\textbf{Question.} A magnet is described by unit vectors $\mathbf e_i$ along its local moments, with the energy
\begin{equation}
E=E_0-\sum_{i\neq j}J_{ij}\,\mathbf e_i\cdot\mathbf e_j ,
\label{heis}
\end{equation}
where each pair is counted twice. How does spin density functional theory lead to the Liechtenstein--Katsnelson--Antropov--Gubanov formula
\begin{equation}
J_{ij}=\frac{1}{4\pi}\,\mathrm{Im}\int_{-\infty}^{E_F}\mathrm{Tr}\left[\Delta_i G^{\uparrow}_{ij}\Delta_j G^{\downarrow}_{ji}\right]dE ,
\label{lkag}
\end{equation}
and why is the mean-field Curie temperature $k_BT_c=\frac23\sum_jJ_{0j}$? What does the formula give for a simple model of a Mn pair in GaAs that shares one hole?

\bigskip
\textbf{Answer.} The plan is to tilt the moments slightly, find the energy to second order in the tilts, and read off the coefficient that couples two sites.

\textbf{1. Premises.}
\begin{itemize}
\item The functional is the local spin density approximation, $E_{xc}=\int e_{xc}(n,|\mathbf m|)\,d^3r$, with $\mathbf m=\sum_{\rm occ}\psi^\dagger\boldsymbol\sigma\psi$. There is no spin-orbit coupling and no magnetic field. The temperature of the electrons is zero.
\item The reference state is collinear, with all $\mathbf e_i=\hat z$.
\item A tilted state has the reference density as input, with $\mathbf m$ rotated rigidly in each site's cell. Its energy is the frozen-density functional given below, without a new self-consistent cycle. The $J_{ij}$ derived here belong to this functional.
\item In a finite, real, orthonormal basis divided into site blocks, the exchange splitting $\Delta_i=V_i^{\downarrow}-V_i^{\uparrow}$ has elements in block $i$ alone.
\item At $E_F$ there is either a gap or a smooth, finite density of states.
\end{itemize}

\textbf{2. Reduction to the band energy.} The frozen-density functional is
\begin{equation}
E=\sum_{\rm occ}\varepsilon_n-E_{\rm Hartree}[n]+E_{xc}[n,|\mathbf m|]-\int\left(v_{xc}n+\mathbf b_{xc}\cdot\mathbf m\right)d^3r+E_{\rm nuc},
\end{equation}
with $v_{xc}=\partial e_{xc}/\partial n$ and $\mathbf b_{xc}=(\partial e_{xc}/\partial|\mathbf m|)\,\mathbf m/|\mathbf m|$. A rigid rotation in a cell leaves $n$ and $|\mathbf m|$ unchanged. The field $\mathbf b_{xc}$ turns with $\mathbf m$, so $\mathbf b_{xc}\cdot\mathbf m$ is unchanged too. The energy change is therefore the change of $\sum_{\rm occ}\varepsilon_n$ for the Hamiltonian
\begin{equation}
H=H_0-\frac12\sum_i\Delta_i\,\mathbf e_i\cdot\boldsymbol\sigma .
\end{equation}

\textbf{3. Expansion of the band energy.} Let $N(E)$ be the number of states below $E$. Integration by parts gives the grand potential
\begin{equation}
\Omega=\sum_{\varepsilon_n<E_F}(\varepsilon_n-E_F)=-\int_{-\infty}^{E_F}N(E)\,dE .
\end{equation}
With the retarded $G=(E+i0-H)^{-1}$ of the reference state, $N(E)=-\frac1\pi\mathrm{Im}\,\mathrm{Tr}\ln(E+i0-H)+{\rm const}$. A perturbation $\delta V$ adds $\mathrm{Tr}\ln(1-G\,\delta V)$ to the trace of the logarithm. Expanding it to second order gives
\begin{equation}
\delta\Omega=-\frac1\pi\,\mathrm{Im}\int_{-\infty}^{E_F}\mathrm{Tr}\left[G\,\delta V+\frac12\,G\,\delta V\,G\,\delta V\right]dE .
\label{dom}
\end{equation}

Write $\mathbf e_i=\mathbf u_i+\hat z\sqrt{1-u_i^2}$ with $\mathbf u_i\perp\hat z$. To first order in the tilts $\delta V=-\frac12\sum_i\Delta_i\mathbf u_i\cdot\boldsymbol\sigma$, which flips spin. Since $G$ is diagonal in spin, the first-order change of $\Omega$ vanishes, and so does that of the electron number at fixed $E_F$.

The electron number is in fact what is fixed. With a gap it does not change. Otherwise $E_F$ shifts by an amount of order $u^2$, and because $\Omega+E_FN$ is stationary in $E_F$ at fixed $N$, this alters the energy at order $u^4$. Thus $\delta\Omega$ gives the energy to second order.

\textbf{4. The coupling of two sites.} The change of $\mathbf e_i$ along $\hat z$, $-u_i^2/2$, involves one site at a time. Terms with $\mathbf u_i$ and $\mathbf u_j$, $i\neq j$, thus come from the second term of \eqref{dom}:
\begin{equation}
\delta\Omega_{\rm pair}=-\frac{1}{8\pi}\sum_{i\ne j}\mathrm{Im}\int_{-\infty}^{E_F}\mathrm{Tr}\left[\Delta_i(\mathbf u_i\cdot\boldsymbol\sigma)G_{ij}\Delta_j(\mathbf u_j\cdot\boldsymbol\sigma)G_{ji}\right]dE .
\label{pair}
\end{equation}
Let $A_{ij}=\mathrm{Tr}[\Delta_iG^\uparrow_{ij}\Delta_jG^\downarrow_{ji}]$, a trace over orbitals. Carrying out the spin trace in \eqref{pair} gives
\begin{equation}
\mathrm{Tr}[\ldots]=(\mathbf u_i\cdot\mathbf u_j)(A_{ij}+A_{ji})+i(\mathbf u_i\times\mathbf u_j)_z(A_{ji}-A_{ij}).
\end{equation}
Without spin-orbit coupling or a magnetic field, the Hamiltonian of each spin is real and symmetric. Hence $(G^\sigma_{ij})^T=G^\sigma_{ji}$, and transposing inside the trace shows $A_{ij}=A_{ji}$. The cross product drops out, leaving
\begin{equation}
\delta\Omega_{\rm pair}=-\frac1{4\pi}\sum_{i\ne j}(\mathbf u_i\cdot\mathbf u_j)\,\mathrm{Im}\int_{-\infty}^{E_F}A_{ij}\,dE .
\end{equation}
The corresponding term of \eqref{heis} is $-\sum_{i\neq j}J_{ij}\mathbf u_i\cdot\mathbf u_j$. Comparison gives \eqref{lkag}.

The one-site terms agree as well. Write them as $\sum_iK_iu_i^2$. A uniformly rotated reference state is again collinear, so its energy has no first-order change under further tilts. Setting the gradient to zero at $\mathbf u_i=\mathbf u$ gives $K_i=\sum_{j\ne i}J_{ij}$, which is what \eqref{heis} yields on expansion. The whole quadratic energy is therefore that of \eqref{heis}.

\textbf{5. Mean-field Curie temperature.} This step has further premises: \eqref{heis} holds at all angles with fixed $J_{ij}$, the $\mathbf e_i$ are classical, all sites are equivalent, and $J_0=\sum_jJ_{0j}>0$. The site $\mathbf e_0$ occurs twice in the double sum, so its energy is $-2\sum_jJ_{0j}\,\mathbf e_0\cdot\mathbf e_j$. Replace $\mathbf e_j$ by its mean $m\hat z$ and average $\mathbf e_0$ over the sphere with the Boltzmann weight:
\begin{equation}
m=\coth x-\frac1x,\qquad x=\frac{2J_0m}{k_BT}.
\end{equation}
The right-hand side is concave for $x>0$ and starts as $x/3$. A solution $m>0$ therefore exists when $2J_0/(3k_BT)>1$, so that
\begin{equation}
k_BT_c=\frac23\sum_jJ_{0j}.
\end{equation}

\textbf{6. A Mn pair sharing one hole.} Take a model of the bridge Mn--As--Mn with one orbital per site. All its parameters are assumed, so the result is the model's. The As level is the zero of energy. The Mn level lies at $-a$ for majority spin and at $+b$ for minority spin, with $a=3$ eV and $b=1$ eV, so $\Delta=a+b=4$ eV. The hopping between As and each Mn is $t=0.5$ eV.

Inverting the three-site matrix $E-H^\uparrow$ gives
\begin{equation}
G^\uparrow_{12}=\frac{t^2}{(E+a)\left[E(E+a)-2t^2\right]},
\end{equation}
and $G^\downarrow_{21}$ follows by replacing $a$ with $-b$. With $A=\sqrt{a^2+8t^2}$ and $B=\sqrt{b^2+8t^2}$, the levels are $-a$ and $(-a\pm A)/2$ for spin up, and $b$ and $(b\pm B)/2$ for spin down. Three lie below zero and three above. Two majority Mn electrons and two As electrons would make four, so $E_F=0$ describes the pair with one hole.

Each simple pole at an occupied level contributes $-\pi$ times its residue to the imaginary part of the integral. The residues of $G^\uparrow_{12}G^\downarrow_{21}$ simplify with the level equations $E(E+a)=2t^2$ and $E(E-b)=2t^2$:
\begin{itemize}
\item at $E=-a$: $\;t^2/[2\Delta(a\Delta-2t^2)]$;
\item at $E=(-a-A)/2$: $\;-t^2/[\Delta A(2b+a+A)]$;
\item at $E=(b-B)/2$: $\;-t^2/[\Delta B(2a+b-B)]$.
\end{itemize}
Multiplying their sum by $-\Delta^2/4$ gives, for $a\Delta\neq2t^2$,
\begin{equation}
J_{12}=\frac{\Delta t^2}{8}\left[\frac{2}{A(2b+a+A)}+\frac{2}{B(2a+b-B)}-\frac1{a\Delta-2t^2}\right]=25.6\ \mathrm{meV}.
\end{equation}

A direct calculation confirms this. Tilt one Mn moment by $\theta=0.002$ rad and add up the three lowest eigenvalues of the six-by-six Hamiltonian. By \eqref{heis} the energy rises by $2J_{12}(1-\cos\theta)$, and the eigenvalues give $J_{12}=25.6$ meV.

Filling the hole occupies the level $(-a+A)/2$, which subtracts $(\Delta/4)\,t^2/[A(2b+a-A)]$ from $J_{12}$ and leaves $-19.2$ meV. In this model the hole thus changes the coupling of the Mn pair from antiferromagnetic to ferromagnetic.

With one hole, the eigenvalue energy climbs far above the Heisenberg form $2J_{12}(1-\cos\theta)$ at large tilts, although the two agree at small ones. The figure shows both energies, measured from the parallel state, against the tilt $\theta$ of one Mn moment, with the hole present and with it filled, for $a=3$ eV, $b=1$ eV and $t=0.5$ eV. With the hole filled the energy falls instead, and the Heisenberg form stays much closer to the eigenvalues.

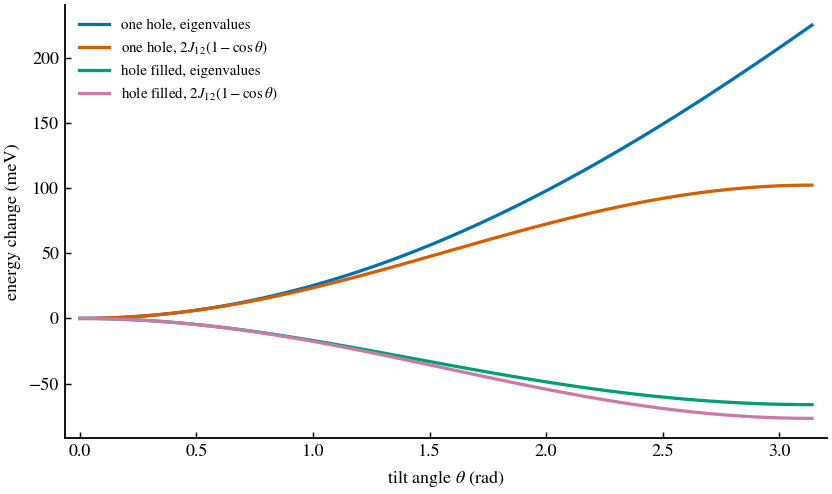

